Dear colleague,

The energies at which a rectangular barrier transmits a relativistic beam completely determine both its height and its width. I derive the inversion for you here and carry the errors through it, using readings that are made for the exercise and rounded as your data would be.

## The readings

A beam of spinless electrons, meaning particles of spin zero with the electron's mass $m$ and charge $-e$, meets the barrier at normal incidence. A scan of the kinetic energy $K$ finds the transmitted fraction $T$ equal to one at six energies:

| Peak $j$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $K_j$ (keV) | 37 | 168 | 239 | 287 | 386 | 453 |

Each $K_j$ has an independent error of zero mean and standard deviation $\sigma$ = 0.5 keV, rounding included. I suppose that no peak between the first and the last has been missed. A seventh reading gives $T$ = 0.35 at $K$ = 420 keV, with an independent standard error $\sigma_T$ = 0.01; I treat that energy as free of error. Errors are propagated to first order, and ± denotes one standard deviation. The unknowns are the barrier's voltage $U$ and its width $a$.

## What a given barrier transmits

Set $\hbar=c=1$, so that masses, wave numbers and inverse lengths are energies. Then $m$ = 511.0 keV, and the total energy is $E=m+K$. My model is a prescribed, static electrostatic potential, equal to $-U$ for $0<x<a$ and zero elsewhere. The potential energy $V$ is then $V_0=eU>0$ inside. It is the time component of a four-vector and is subtracted from the energy, so that for a wave $\psi(x)e^{-iEt}$ the one-particle Klein–Gordon equation reads

$$\psi''+\left[(E-V)^2-m^2\right]\psi=0. \tag{1}$$

The bracket is bounded, so $\psi$ and $\psi'$ are continuous at the edges. The wave numbers outside and inside obey

$$k^2=E^2-m^2,\qquad q^2=(E-V_0)^2-m^2,\qquad k^2-q^2=V_0(2E-V_0),$$

with $k>0$. Write $\psi=e^{ikx}+re^{-ikx}$ on the left and $\psi=\tau e^{ik(x-a)}$ on the right. The interior solution that joins the right-hand wave is

$$\psi=\tau\left[\cos q(x-a)+\frac{ik}{q}\sin q(x-a)\right].$$

Continuity of $\psi$ and $\psi'$ at $x=0$ gives

$$1+r=\tau\left[\cos qa-\frac{ik}{q}\sin qa\right],\qquad 1-r=\tau\left[\cos qa-\frac{iq}{k}\sin qa\right],$$

and half the sum of these yields

$$\frac1\tau=\cos qa-i\,\frac{k^2+q^2}{2kq}\sin qa. \tag{2}$$

The conserved current is proportional to $\operatorname{Im}(\psi^*\psi')$, and $k$ is the same on both sides, so $T=|\tau|^2$. Using $(k^2+q^2)^2-4k^2q^2=(k^2-q^2)^2$, we obtain

$$T=\left[1+\frac{V_0^2(2E-V_0)^2}{4k^2q^2}\sin^2 qa\right]^{-1}. \tag{3}$$

For imaginary $q=i\kappa$ the factor $\sin^2(qa)/q^2$ becomes $\sinh^2(\kappa a)/\kappa^2$, and at $q=0$ it becomes $a^2$. It is non-negative in every case, so $T\le1$ for every $E>m$, however high the barrier.

Equality holds in two ways. The first is $qa=n\pi$ with $n=1,2,\dots$; I call these peaks resonances. The second is $V_0=2E$, where $q^2=k^2$; I call this the matching peak, and it requires $V_0>2m$. With $\Delta=\pi/a$ their energies are

$$E_n^\pm=V_0\pm W_n,\quad W_n=\sqrt{m^2+n^2\Delta^2},\qquad E_*=\frac{V_0}{2}. \tag{4}$$

## Which peak is which

Your readings carry no labels, so the first task is to assign them to (4). The function $W_n$ increases with $n$ and is convex, since $d^2W_n/dn^2=m^2\Delta^2/W_n^3>0$. As the energy rises, the gaps between successive resonances therefore widen on the upper branch and narrow on the lower one. The branches are more than $2m$ apart and all your $K_j$ are below $2m$, so the resonances in the scan belong to a single branch.

The observed gaps are 131, 71, 48, 99 and 67 keV. They neither widen nor narrow throughout, so one of the six peaks is no resonance and must be the matching peak. Hence $V_0>2m$. The upper branch then lies at $K>V_0>2m$, beyond the scan, and the other five peaks are on the lower branch.

Removing the matching peak must leave narrowing gaps. Removing peak 1, 2 or 6 leaves the gap from 3 to 4 followed by the wider gap from 4 to 5. Removing peak 4 leaves 71 keV followed by 147 keV, and removing peak 5 leaves 48 keV followed by 166 keV. Removing peak 3 leaves 131, 119, 99 and 67 keV, which narrow as required. Peak 3 is the matching peak, and it gives a starting value for the height:

$V_s=2(m+K_3)$ = 1500.0 ± 1.0 keV.

With this height, each resonance has a positive interior wave number

$$q_j=\sqrt{(V_s-m-K_j)^2-m^2}.$$

These five numbers should be consecutive multiples of $\Delta$. Their mean spacing is $\Delta_s=(q_1-q_6)/4$ = 160.4 keV, which gives the starting width $a_s=\pi/\Delta_s$ = 3.866 pm and the orders $n_j$:

| Peak $j$ | 1 | 2 | 4 | 5 | 6 |
|---|---|---|---|---|---|
| $q_j$ (keV) | 803.2 | 642.6 | 481.3 | 320.1 | 161.8 |
| $q_j/\Delta_s$ | 5.009 | 4.007 | 3.002 | 1.996 | 1.009 |
| $n_j$ | 5 | 4 | 3 | 2 | 1 |

The orders are consecutive, so their assignment rests on the single number $\nu=4q_6/(q_1-q_6)$. Errors in the readings change $q_j$ by $w_j(2\,\delta K_3-\delta K_j)$, where $w_j=(V_s-m-K_j)/q_j$. Therefore

$$\delta\nu=A_6(2\,\delta K_3-\delta K_6)-A_1(2\,\delta K_3-\delta K_1),$$

$$A_6=\frac{4q_1w_6}{(q_1-q_6)^2},\qquad A_1=\frac{4q_6w_1}{(q_1-q_6)^2}.$$

Independence gives $\sigma_\nu^2=\sigma^2[A_1^2+A_6^2+4(A_6-A_1)^2]$, and so $\nu$ = 1.009 ± 0.027. This is within one standard error of 1 and 36 standard errors from 2, so I keep the orders fixed from here on.

## Height, width and their errors

To use all six readings, put $V_0=V_s+v$ and $a=a_se^{\ell}$. Let $y_j$ be the reading minus the kinetic energy that (4) predicts at the starting values; $y_3=0$ by construction. A resonance lies at $K=V_0-m-W_n$, and $\Delta$ is proportional to $e^{-\ell}$. To first order in $v$ and $\ell$ the conditions to be fitted are

$$y_j=v+b_j\ell\quad(j\ne3),\qquad y_3=\frac v2,\qquad b_j=\frac{n_j^2\Delta_s^2}{W_{n_j}}, \tag{5}$$

with $W_{n_j}$ evaluated at $\Delta_s$.

| Peak $j$ | 1 | 2 | 4 | 5 | 6 |
|---|---|---|---|---|---|
| $b_j$ (keV) | 676.2 | 501.7 | 329.8 | 170.5 | 48.0 |
| $y_j$ (keV) | -1.20 | -0.89 | -0.17 | 0.31 | -0.43 |

Let $J$ be the six-by-two matrix of the coefficients of $v$ and $\ell$ in (5). The errors have equal variance, so I minimise the unweighted sum of squares. With primed sums running over the five resonances, the normal equations are

$$N\begin{pmatrix}v\\ \ell\end{pmatrix}=\begin{pmatrix}u_1\\u_2\end{pmatrix},\qquad N=J^{\mathsf T}J=\begin{pmatrix}21/4&S_1\\S_1&S_2\end{pmatrix},$$

$$S_1=\sum{}'b_j,\quad S_2=\sum{}'b_j^2,\quad u_1=\sum{}'y_j+\frac{y_3}{2},\quad u_2=\sum{}'b_jy_j.$$

Writing $D=\tfrac{21}{4}S_2-S_1^2$, we find

$$v=\frac{S_2u_1-S_1u_2}{D},\qquad \ell=\frac{\tfrac{21}{4}u_2-S_1u_1}{D}. \tag{6}$$

A vector of errors $\delta K$ changes the parameters by $N^{-1}J^{\mathsf T}\delta K$. Since $\delta K$ has covariance $\sigma^2$ times the unit matrix, the parameters have covariance $\sigma^2N^{-1}J^{\mathsf T}JN^{-1}=\sigma^2N^{-1}$. Its entries are

$$\sigma_V^2=\frac{\sigma^2S_2}{D},\qquad \left(\frac{\sigma_a}{a}\right)^2=\frac{21\sigma^2}{4D},\qquad \operatorname{cov}(v,\ell)=-\frac{\sigma^2S_1}{D}. \tag{7}$$

Your readings give $S_1$ = 1726 keV and $S_2$ = 8.490 × 10⁵ keV², and the result is

**$U$ = 1500.1 ± 0.4 kV and $a$ = 3.8589 ± 0.0036 pm.**

In units of the reduced Compton wavelength $\hbar/mc$ = 0.3862 pm, the width is 9.993 ± 0.009. Minimising the sum of squares without linearisation moves neither parameter by as much as a tenth of its standard error. The squared residuals, divided by $\sigma^2$, add up to 2.3 for four degrees of freedom.

The correlation coefficient of height and width is -0.82. It is negative because every $b_j$ is positive: raising the barrier and widening it both move each resonance upward, so an excess of one is partly compensated by a deficit of the other.

## If your energy scale is offset

Suppose now that every peak reading is too high by the same unknown amount $\varepsilon$. This adds $\tfrac{11}{2}\varepsilon$ to $u_1$ and $S_1\varepsilon$ to $u_2$. Equation (6) then gives the biases

$$\delta V_0=\left(1+\frac{S_2}{4D}\right)\varepsilon,\qquad \frac{\delta a}{a}=-\frac{S_1}{4D}\,\varepsilon.$$

Each keV of offset raises the fitted height by 1.14 keV and lowers the fitted width by 0.029 per cent.

The two kinds of peak let you measure $\varepsilon$. Fit the five resonances alone, which means dropping $y_3$, replacing $21/4$ by 5 in (6) and (7), and replacing $D$ by $D'=5S_2-S_1^2$. A resonance depends on $K$ and $V_0$ through their difference, so the height $V_r$ from this fit estimates $V_0+\varepsilon$, and the width is unaffected by the offset. The matching peak, in contrast, gives a $V_s$ that estimates $V_0+2\varepsilon$. Solving for the two unknowns,

$$\varepsilon=V_s-V_r,\qquad V_0=2V_r-V_s.$$

The estimates $V_r$ and $V_s$ come from different readings and are independent, with variances $\sigma^2S_2/D'$ and $4\sigma^2$. Thus $\varepsilon$ has variance $\sigma^2(4+S_2/D')$, and the corrected height has variance $4\sigma^2(1+S_2/D')$.

The numbers are $\varepsilon$ = -0.2 ± 1.1 keV, $V_0$ = 1500.3 ± 1.3 keV and $a$ = 3.8587 ± 0.0038 pm. Leaving the offset free multiplies the error of the height by 3.4 and that of the width by 1.05. The offset is within one standard error of zero, and I return to $\varepsilon=0$ for the last step.

## What the seventh reading determines

The value of $T$ between peaks measures the reflection at one edge, up to a twofold ambiguity. For real $q$, continuity at a single step gives the reflection amplitude $\rho=(k-q)/(k+q)$ and the entry amplitude $1+\rho$. From inside, the reflection amplitude is $-\rho$ and the exit amplitude is $1-\rho$. Adding one term for each number $p$ of round trips produces the multiple-reflection series

$$(1-\rho^2)\,e^{iqa}\sum_{p=0}^{\infty}\left(\rho^2e^{2iqa}\right)^p. \tag{8}$$

For $R=\rho^2<1$ its sum is $(1-\rho^2)e^{iqa}/(1-\rho^2e^{2iqa})$, which is the $\tau$ of (2).

The fitted height puts all your readings in the range $V_0>E+m$, where $q$ is real and $E-V_0$ is negative. The group velocity inside is $dE/dq=q/(E-V_0)$, so a wave that travels from the entrance to the exit has $q<0$. With this sign, and $E\ne V_0/2$,

$$R=\left(\frac{k+|q|}{k-|q|}\right)^2>1, \tag{9}$$

and the series (8) diverges. Choosing $q>0$ replaces $R$ by $1/R$ and makes the series converge, but its first term then describes a wave whose group velocity points back to the entrance. Equation (2) was derived without a series and is even in $q$, so the inversion above is independent of this choice.

In terms of $R$, equation (3) reads

$$T=\frac{1}{1+G\sin^2\phi},\qquad G=\frac{4R}{(1-R)^2},\qquad \phi=|q|a.$$

The coefficient $G$ is unchanged by $R\to1/R$. Your reading fixes $G=(1/T-1)/\sin^2\phi$ and thereby two reciprocal roots,

$$R_\pm=\frac{\sqrt{1+G}\pm1}{\sqrt{1+G}\mp1}.$$

No value of $T$ distinguishes them; the condition on the group velocity selects $R_+$. Differentiating gives

$$\frac{\delta R_+}{R_+}=\frac{1}{\sqrt{1+G}}\left[\frac{\delta T}{T(1-T)}+2\cot\phi\;\delta\phi\right].$$

The phase comes from the peak fit, so its error is independent of $\delta T$, and the two terms add in quadrature. With $\beta=(V_0-E)/q^2$ we have $\delta\phi=\phi\,(\beta\,\delta V_0+\delta a/a)$, and the covariance (7) gives

$$\sigma_\phi^2=\frac{\phi^2\sigma^2}{D}\left(S_2\beta^2-2S_1\beta+\frac{21}{4}\right).$$

At the seventh reading $\phi$ = 4.900 ± 0.013, so that $G$ = 1.92, $R_+$ = 3.82 ± 0.10 and $R_-$ = 0.262. Equation (9) with the fitted height predicts $R$ = 3.80, within one standard error of $R_+$. This reading was not used in the fit, so it is an independent test of the model, passed at an energy where the series of successive reflections diverges.

The transmitted fraction $T$ of equation (3) is plotted against $K$ for the fitted barrier, $U$ = 1500.1 kV and $a$ = 3.8589 pm, together with your seven readings. It oscillates above the lower envelope $1/(1+G)$ and returns to one at each of the five resonances, whereas at the matching peak, $K$ = 239 keV, the envelope itself rises to one. The seventh reading falls on the curve in the dip between peaks 5 and 6.

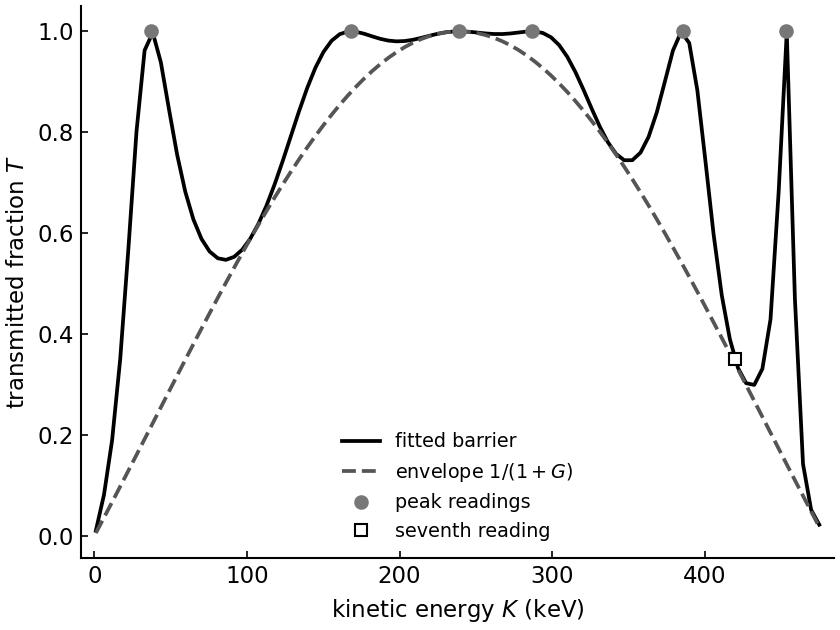

Finally, take a barrier with the assumed round values $U$ = 1.5 MV and $a$ = 10 reduced Compton wavelengths. It lies within one standard error of the fit in each parameter, and from it equations (3) and (4) return all seven of your readings after rounding.